# Limits and scaling of the harmonic Kramers spectrum

## Problem and conventions

A particle of mass $m$ moves along one coordinate in the potential $U=m\omega_0^2x^2/2$. A bath at temperature $T$ exerts the friction force $-m\gamma v$ and a Gaussian white noise that obeys the fluctuation-dissipation relation. The constants $\gamma$ and $\omega_0$ are positive. The phase-space density $P(x,v,t)$ then satisfies the Kramers equation

$$\partial_tP=\mathcal LP=-v\,\partial_xP+\partial_v\left[(\gamma v+\omega_0^2x)P\right]+\frac{\gamma k_BT}{m}\,\partial_v^2P. \tag{1}$$

A decay rate $\Lambda$ is defined by $\mathcal LP=-\Lambda P$, so that its mode evolves as $e^{-\Lambda t}$. We admit densities $P=P_{\rm eq}\psi$, where $P_{\rm eq}$ is the Maxwell-Boltzmann density and $\psi$ is square-integrable with weight $P_{\rm eq}$. The gap $\Delta$ is the smallest value of $\mathrm{Re}\,\Lambda$ among the modes other than equilibrium.

1. Reduce the problem by dimensional analysis.
2. Find the decay rates.
3. Find the gap and its maximum at fixed $\omega_0$.
4. Derive the weak, strong and near-critical limits with their leading corrections.
5. Locate the crossovers in friction, stiffness and mass.
6. Evaluate the results for a trapped bead in a gas of variable pressure.

## Solution 1. Dimensional analysis

The four parameters $m$, $k_BT$, $\omega_0$ and $\gamma$ involve three independent dimensions, so they form one independent dimensionless group. We choose this group and the scales of velocity and length as

$$\zeta=\frac{\gamma}{2\omega_0},\qquad v_T=\sqrt{\frac{k_BT}{m}},\qquad x_T=\frac{v_T}{\omega_0}.$$

Each rate is therefore $\omega_0$ times a function of $\zeta$. At fixed $\gamma$ and $\omega_0$, temperature and mass set the widths of the modes and drop out of the rates.

With $q=x/x_T$, $u=v/v_T$ and $s=\omega_0t$, the equilibrium density is proportional to $e^{-(q^2+u^2)/2}$. Substituting $P=P_{\rm eq}\psi$ in (1) gives

$$\partial_s\psi=-K\psi,\qquad K=u\,\partial_q-q\,\partial_u+2\zeta\left(u\,\partial_u-\partial_u^2\right). \tag{2}$$

The eigenvalues of $K$ are $\Lambda/\omega_0$.

## Solution 2. The decay rates

The products $h_{jk}=He_j(q)\,He_k(u)$ of Hermite polynomials with weight $e^{-q^2/2}$ or $e^{-u^2/2}$ form a complete orthogonal basis. The relations $He_k'=k\,He_{k-1}$ and $u\,He_k=He_{k+1}+k\,He_{k-1}$ give

$$Kh_{jk}=j\,h_{j-1,k+1}-k\,h_{j+1,k-1}+2\zeta k\,h_{jk}. \tag{3}$$

The degree $N=j+k$ is conserved, so $K$ splits into mutually orthogonal blocks of dimension $N+1$.

The first-order operator $K_0=u\,\partial_q+(2\zeta u-q)\,\partial_u$ acts on the monomials $q^ju^k$ with the same coefficients as in (3). It thus has the same eigenvalues in each block. For a linear form,

$$K_0(q-ru)=r(q-ru)\qquad\text{if}\qquad r^2-2\zeta r+1=0.$$

The roots are $r_\pm=\zeta\pm\sqrt{\zeta^2-1}$, where the square root means $i\sqrt{1-\zeta^2}$ for $\zeta<1$.

By the product rule, $(q-r_+u)^{n_1}(q-r_-u)^{n_2}$ is an eigenfunction of $K_0$ with eigenvalue $n_1r_++n_2r_-$. For $\zeta\ne1$, the $N+1$ products with $n_1+n_2=N$ span the block. The characteristic polynomial of a block is continuous in $\zeta$, which extends the eigenvalue formula to $\zeta=1$. An eigenfunction of $K$ has a nonzero projection on some block, and that projection is an eigenvector with the same eigenvalue, so the list is complete:

$$\boxed{\Lambda_{n_1n_2}=n_1\lambda_++n_2\lambda_-,\qquad \lambda_\pm=\frac\gamma2\pm\sqrt{\frac{\gamma^2}{4}-\omega_0^2}} \tag{4}$$

Here $n_1,n_2=0,1,2,\dots$, and $(0,0)$ is equilibrium. The two basic rates satisfy

$$\lambda_++\lambda_-=\gamma,\qquad\lambda_+\lambda_-=\omega_0^2. \tag{5}$$

## Solution 3. The gap and its maximum

Since $\mathrm{Re}\,\lambda_+\ge\mathrm{Re}\,\lambda_->0$, the gap is $\mathrm{Re}\,\lambda_-$:

$$\frac{\Delta}{\omega_0}=\begin{cases}\zeta,&\zeta\le1,\\ \zeta-\sqrt{\zeta^2-1},&\zeta\ge1.\end{cases} \tag{6}$$

The first branch has slope 1. The second has slope $1-\zeta/\sqrt{\zeta^2-1}$, which is negative. The branches meet at $\zeta=1$, so at fixed $\omega_0$

$$\boxed{\Delta_{\max}=\omega_0\quad\text{at}\quad\gamma=2\omega_0}$$

## Solution 4. The three limits

### Weak damping

For $\zeta<1$, equation (4) reads

$$\Lambda_{n_1n_2}=(n_1+n_2)\frac\gamma2+i(n_1-n_2)\Omega,$$

$$\Omega=\omega_0\sqrt{1-\zeta^2}=\omega_0\left(1-\frac{\zeta^2}{2}-\frac{\zeta^4}{8}-\dots\right).$$

The gap is $\gamma/2$ throughout this range. The corrections fall on the oscillation frequency and begin at second order in $\zeta$.

The modes with $n_1=n_2=n$ do not oscillate, and they decay at the rates $n\gamma$. For $n=1$, the product of the two linear forms is $q^2-2\zeta qu+u^2$. Replacing monomials by Hermite products gives

$$\psi_{11}=q^2+u^2-2-2\zeta qu.$$

As $\zeta\to0$ this tends to $2(E/k_BT-1)$, with $E=mv^2/2+U$. In this limit the energy relaxes at the rate $\gamma$, twice the gap.

### Strong damping

For $\gamma>2\omega_0$, the binomial series of the square root gives

$$\Delta=\lambda_-=\frac{\omega_0^2}{\gamma}\left(1+\frac{\omega_0^2}{\gamma^2}+\frac{2\omega_0^4}{\gamma^4}+\dots\right),\qquad\lambda_+=\gamma-\frac{\omega_0^2}{\gamma}-\dots \tag{7}$$

The two rates separate as $\lambda_+/\lambda_-=\gamma^2/\omega_0^2-2+O(\omega_0^2/\gamma^2)$. For $t\gg1/\gamma$ the modes with $n_1\ge1$ have decayed, leaving the ladder $n_2\lambda_-$.

To leading order this ladder is $n_2\omega_0^2/\gamma$. It is the spectrum of the Smoluchowski equation

$$\partial_t\psi=\frac{\omega_0^2}{\gamma}\left(\partial_q^2-q\,\partial_q\right)\psi,$$

whose eigenfunctions are $He_{n_2}(q)$. The first correction in (7) is positive, so inertia raises the slow rates above their Smoluchowski values.

### Near critical damping

Put $\zeta=1+\epsilon$. Then $\zeta^2-1=2\epsilon+\epsilon^2$, and (6) becomes

$$\frac{\Delta}{\omega_0}=\begin{cases}1-|\epsilon|,&\epsilon\le0,\\ 1-\sqrt{2\epsilon}+\epsilon+O(\epsilon^{3/2}),&\epsilon>0.\end{cases} \tag{8}$$

The maximum is a cusp, with finite slope on the left and infinite slope on the right.

At $\zeta=1$, the $N+1$ rates of block $N$ merge at $N\omega_0$. The matrix (3) is tridiagonal with nonzero off-diagonal entries, so an eigenvalue has a single independent eigenvector. The block is therefore one Jordan block, and it evolves as $e^{-N\omega_0t}$ times a polynomial in $t$ of degree at most $N$.

To see this for $N=1$, start from the equilibrium density displaced by $q_0$. The first moments of (1) obey $\bar q''+2\zeta\bar q'+\bar q=0$ and $\bar u=\bar q'$, with primes denoting $d/ds$. With $\mu=\sqrt{\zeta^2-1}$,

$$\frac{\bar q}{q_0}=e^{-\zeta s}\left(\cosh\mu s+\zeta\,\frac{\sinh\mu s}{\mu}\right)\;\longrightarrow\;(1+s)\,e^{-s}\quad\text{as }\zeta\to1. \tag{9}$$

This expression is even in $\mu$, so it is smooth in $\zeta$ at each finite time. For $|\mu|s\ll1$ the bracket equals $1+\zeta s$, with relative corrections of order $\mu^2s^2$. The splitting behind the cusp thus shows after a time of order

$$t_\times=\frac{1}{\omega_0|\mu|}\simeq\frac{1}{\omega_0\sqrt{2|\epsilon|}}.$$

## Solution 5. Crossovers

**Crossing of the asymptotes.** The laws $\gamma/2$ and $\omega_0^2/\gamma$ intersect at $\gamma=\sqrt2\,\omega_0$, at the height $\omega_0/\sqrt2$. Both the position and the height of the true maximum are larger by the factor $\sqrt2$.

How closely do the two laws describe the gap between weak and strong damping? The plot compares them with (6) as functions of $\zeta$ at fixed $\omega_0$, on logarithmic axes. The gap follows $\gamma/2$ exactly, through the crossing at $\zeta=1/\sqrt2$ and up to the cusp at $\zeta=1$, then drops steeply and approaches $\omega_0^2/\gamma$ from above.

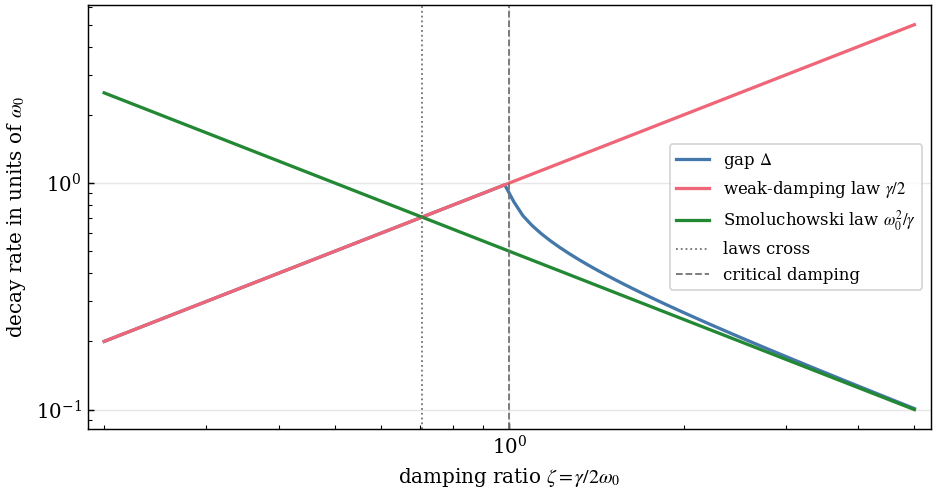

**Width of the maximum.** Solving (6) for $\Delta=f\omega_0$ with $0<f<1$ shows that $\Delta\ge f\omega_0$ in the window

$$f\le\zeta\le\frac12\left(f+\frac1f\right). \tag{10}$$

The window extends by $1-f$ below the critical point and by $(1-f)^2/(2f)$ above it.

**Onset of the Smoluchowski regime.** For $\zeta>1$, define the relative error $\eta=(\Delta-\omega_0^2/\gamma)/\Delta$. By (5), $\eta=1-\lambda_+/\gamma=\lambda_-/\gamma$, and hence $\gamma^2\eta(1-\eta)=\omega_0^2$. The error falls to a prescribed $\eta<1/2$ at

$$\zeta_\eta=\frac{1}{2\sqrt{\eta(1-\eta)}}. \tag{11}$$

**Dependence on the criterion.** The gap measures the decay at long times. A measure that includes early times is the integrated energy of the mean motion (9), divided by its initial value. Multiplying the equation for $\bar q$ by $\bar q'$ and integrating gives $\int_0^\infty\bar u^2ds=q_0^2/(4\zeta)$. Multiplying it by $\bar q$ gives $\int_0^\infty\bar q^2ds=q_0^2\,[\zeta+1/(4\zeta)]$. Therefore

$$\tau_E=\int_0^\infty\frac{\bar q^2+\bar u^2}{q_0^2}\,dt=\frac{1}{\omega_0}\left(\zeta+\frac{1}{2\zeta}\right).$$

This time has its minimum $\sqrt2/\omega_0$ at $\zeta=1/\sqrt2$, against $3/(2\omega_0)$ at $\zeta=1$. "Fastest relaxation at critical damping" is thus a statement about the asymptotic rate.

**One mechanical parameter at a time.** Introduce the friction coefficient $b=m\gamma$ and the stiffness $\kappa=m\omega_0^2$, so that $\zeta=b/(2\sqrt{m\kappa})$. Varying one of $b$, $\kappa$, $m$ with the other two fixed, equations (6) and (7) give:

| Varied | $\Delta$ at small values | Crossover | $\Delta$ there | $\Delta$ at large values |
|---|---|---|---|---|
| $b$ | $b/(2m)$ | $b=2\sqrt{m\kappa}$ | $\sqrt{\kappa/m}$ | $(\kappa/b)(1+m\kappa/b^2+\dots)$ |
| $\kappa$ | $(\kappa/b)(1+m\kappa/b^2+\dots)$ | $\kappa=b^2/(4m)$ | $b/(2m)$ | $b/(2m)$ |
| $m$ | $(\kappa/b)(1+m\kappa/b^2+\dots)$ | $m=b^2/(4\kappa)$ | $2\kappa/b$ | $b/(2m)$ |

Stiffening the trap beyond the crossover leaves the gap unchanged. The best choice of mass doubles the gap relative to the massless limit.

## Solution 6. A bead in a gas

### From pressure to damping

Take a sphere of radius $a$ and density $\rho$ in an ideal gas of pressure $p$, molecular mass $m_g$ and number density $n_g=p/k_BT$. The drag model has three premises:

- The molecules reflect specularly from the sphere.
- The mean free path $l$ is large compared with $a$, so the incoming molecules are Maxwellian.
- The sphere moves slowly compared with the mean molecular speed $\bar c=\sqrt{8k_BT/(\pi m_g)}$.

Let $\phi(c)$ be the normalised Maxwell distribution of the velocity component toward a surface element. If the element advances into the gas at normal speed $w$, it feels the pressure

$$\Pi=2n_gm_g\int_{-w}^\infty(c+w)^2\phi(c)\,dc=p+n_gm_g\bar c\,w+O(w^2).$$

On the sphere $w=v\cos\theta$, with $\theta$ measured from the direction of motion. Integrating $\Pi\cos\theta$ over the surface gives $b=\frac{4\pi}{3}a^2n_gm_g\bar c$. Division by $m=\frac{4\pi}{3}\rho a^3$ yields

$$\gamma=\frac{p}{\rho a}\sqrt{\frac{8m_g}{\pi k_BT}},\qquad\zeta=\frac{p}{p_c},\qquad p_c=\rho a\omega_0\sqrt{\frac{\pi k_BT}{2m_g}}. \tag{12}$$

At fixed $\omega_0$, $\rho$ and $m_g$, the gap therefore scales as $p/(a\sqrt T)$ below $p_c$. Far above $p_c$ it scales as $a\sqrt T/p$, with the relative correction $p_c^2/(4p^2)$ from (7).

### Numbers

The silica bead is modelled as a sphere of diameter 1.0 µm with an assumed density of 2000 kg/m³. The optical trap is taken as harmonic, with an assumed frequency $\omega_0/2\pi$ of 250 Hz. The gas is at 300 K and consists of hard spheres with an assumed mass of 28 amu and an assumed diameter $d_g$ of 0.4 nm. The following numbers belong to this model.

The bead has a mass of 1.05 × 10⁻¹⁵ kg, and the stiffness is 2.58 × 10⁻⁹ N/m. The thermal scales are $v_T$ = 1.99 mm/s and $x_T$ = 1.27 µm. The ratio $v_T/\bar c$ in the third premise is 4.2 × 10⁻⁶.

Equation (12) puts critical damping at $p_c$ = **588 Pa**. There the gap reaches $\omega_0$ = **1570 s⁻¹**, which corresponds to a decay time of 0.637 ms.

With the hard-sphere mean free path $l=k_BT/(\sqrt2\,\pi d_g^2p)$, the Knudsen number $l/a$ at $p_c$ is 19.8. The second premise thus confines the model to pressures well below 1.17 × 10⁴ Pa, where $l=a$. Equations (6) and (12) give the scan:

| $p/p_c$ | $p$ (Pa) | $\gamma$ (s⁻¹) | $\Delta$ (s⁻¹) | $1/\Delta$ (ms) | $l/a$ |
|---|---|---|---|---|---|
| 0.01 | 5.88 | 31.4 | 15.7 | 63.7 | 1980 |
| 0.10 | 58.8 | 314 | 157 | 6.37 | 198 |
| 0.50 | 294 | 1570 | 785 | 1.27 | 39.7 |
| 1.00 | 588 | 3140 | 1570 | 0.637 | 19.8 |
| 1.25 | 734 | 3930 | 785 | 1.27 | 15.9 |
| 2.00 | 1180 | 6280 | 421 | 2.38 | 9.92 |
| 5.00 | 2940 | 1.57 × 10⁴ | 159 | 6.30 | 3.97 |

The third and fifth rows have the same gap, because they are the ends of the window (10) for $f=1/2$. For $f$ = 0.9 the window runs from 528.8 Pa to 590.9 Pa.

**Strong-damping side.** In the last row, the leading term of (7) gives 157.08 s⁻¹. The first correction raises this to 158.65 s⁻¹, against 158.68 s⁻¹ from (6). By (11), the error of the leading term falls to 2.0 % at 2100 Pa.

**Settling at the critical pressure.** By (9), the mean displacement falls to 1.0 % of its initial value after 4.23 ms. A pure exponential of rate $\omega_0$ would take 2.93 ms, and the difference comes from the Jordan factor $1+s$.

**Sensitivity to pressure.** A pressure 1.0 % below $p_c$ lowers the gap by 1.0 %. The same excess above $p_c$ lowers it by 13.2 %, for which the expansion (8) gives 13.1 %. At that excess the splitting of the two rates shows after $t_\times$ = 4.49 ms. A small pressure error therefore costs less gap on the underdamped side than on the overdamped side.